# Where does the mobile dislocation come to rest?

A straight dislocation (teal) is released 2.4 nm to the right of a parallel, fixed one with the same Burgers vector. It can glide only along the dashed plane in (a) and (b), against a drag that stops it from overshooting. The forces come from isotropic elasticity with constants close to those of nickel; lattice friction and applied stress are left out.

**Task.** Using only the shapes of the curves in (c), name every zero of the force as a resting place or a watershed. Then say where the teal dislocation goes in each pair.

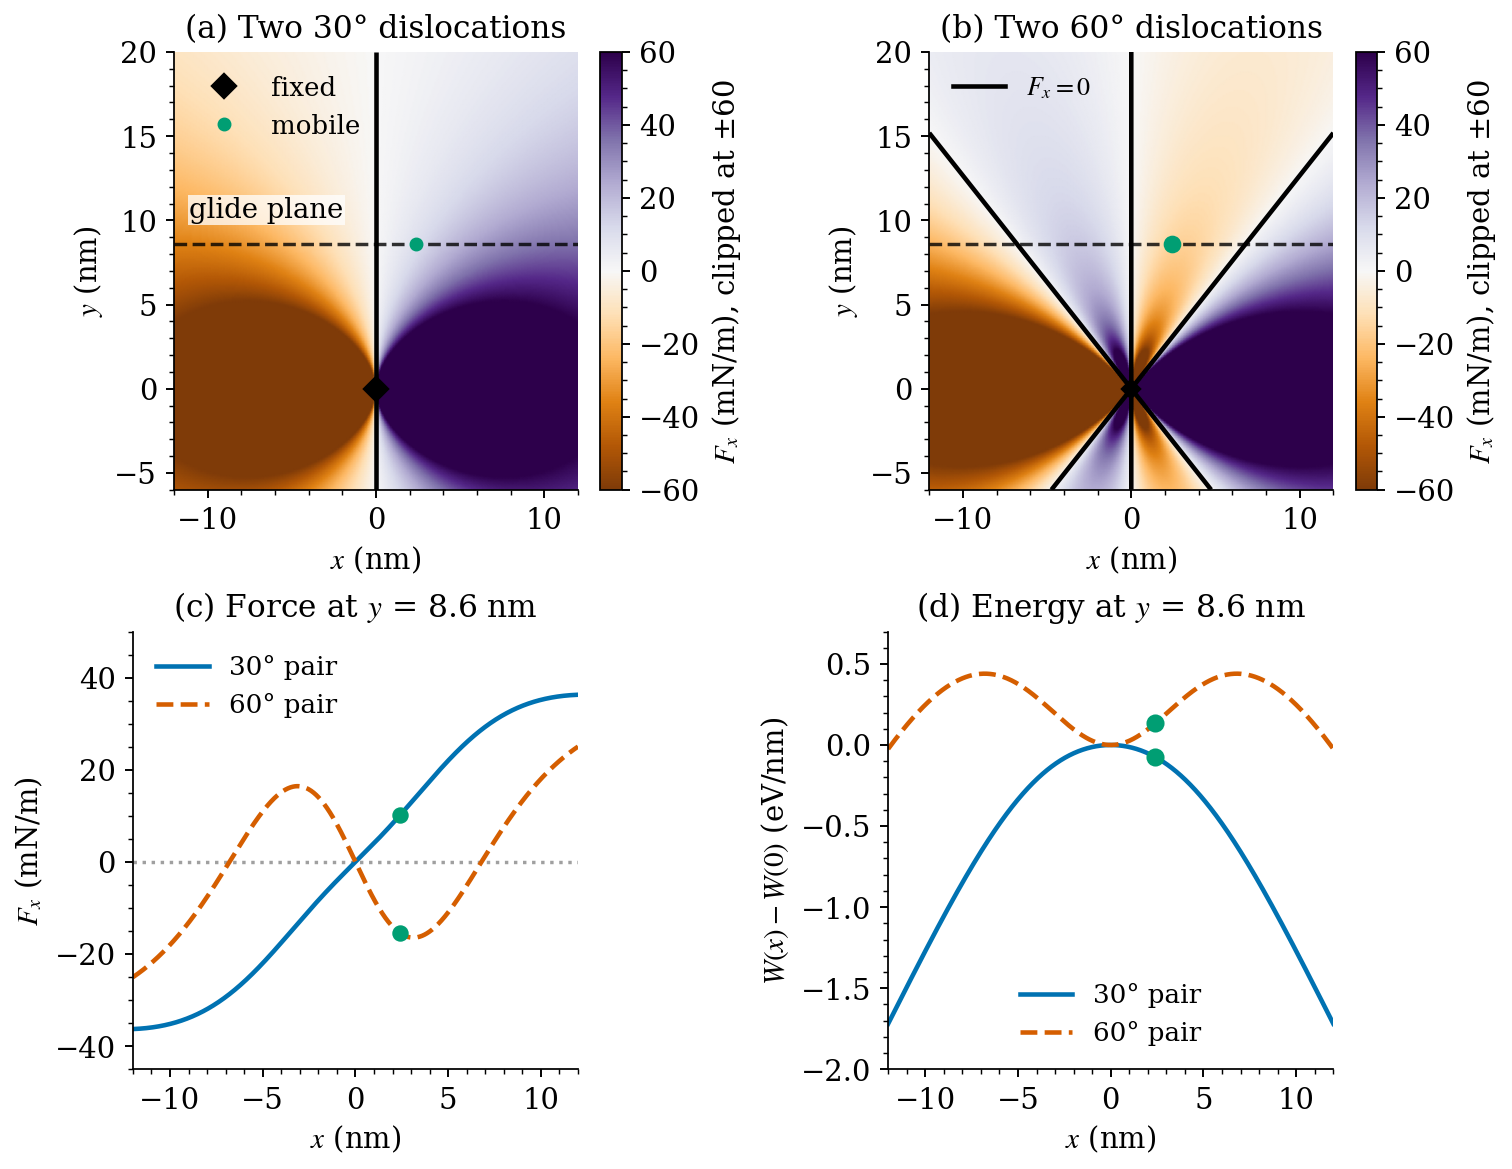

**Answer.** The 30° pair has one watershed and no resting place, so the dislocation leaves to the right. The 60° pair has a resting place between two watersheds, and the dislocation glides left until it stands directly above the fixed one.

**Reasoning.** Positive $F_x$ pushes right. Where a curve rises through zero, a small displacement grows; where it falls through zero, the displacement is undone. Panel (d) confirms the naming: watersheds are maxima, the resting place a minimum. To get out again as a rigid line, the captured dislocation would need more than three times the energy per length that it gave up on the way in.

The two pairs differ in their mix of screw and edge. The screw parts repel at every $x$. The edge parts pull the dislocation towards $x=0$ as long as $|x|<h$, where $h=8.6$ nm is the height of the glide plane. Screw repulsion narrows this capture zone, which is why the outer zeros of the dashed curve lie closer in than $h$.

Near $x=0$ the contest reduces to

$$F_x\propto\left(\cos^2\beta-\frac{\sin^2\beta}{1-\nu}\right)x,$$

with $\beta$ the angle between line and Burgers vector and $\nu=0.306$ Poisson's ratio. The slope changes sign at $\tan^2\beta=1-\nu$, or $\beta\approx39.8^\circ$. Capture therefore begins before the edge component of the Burgers vector equals the screw component at 45°.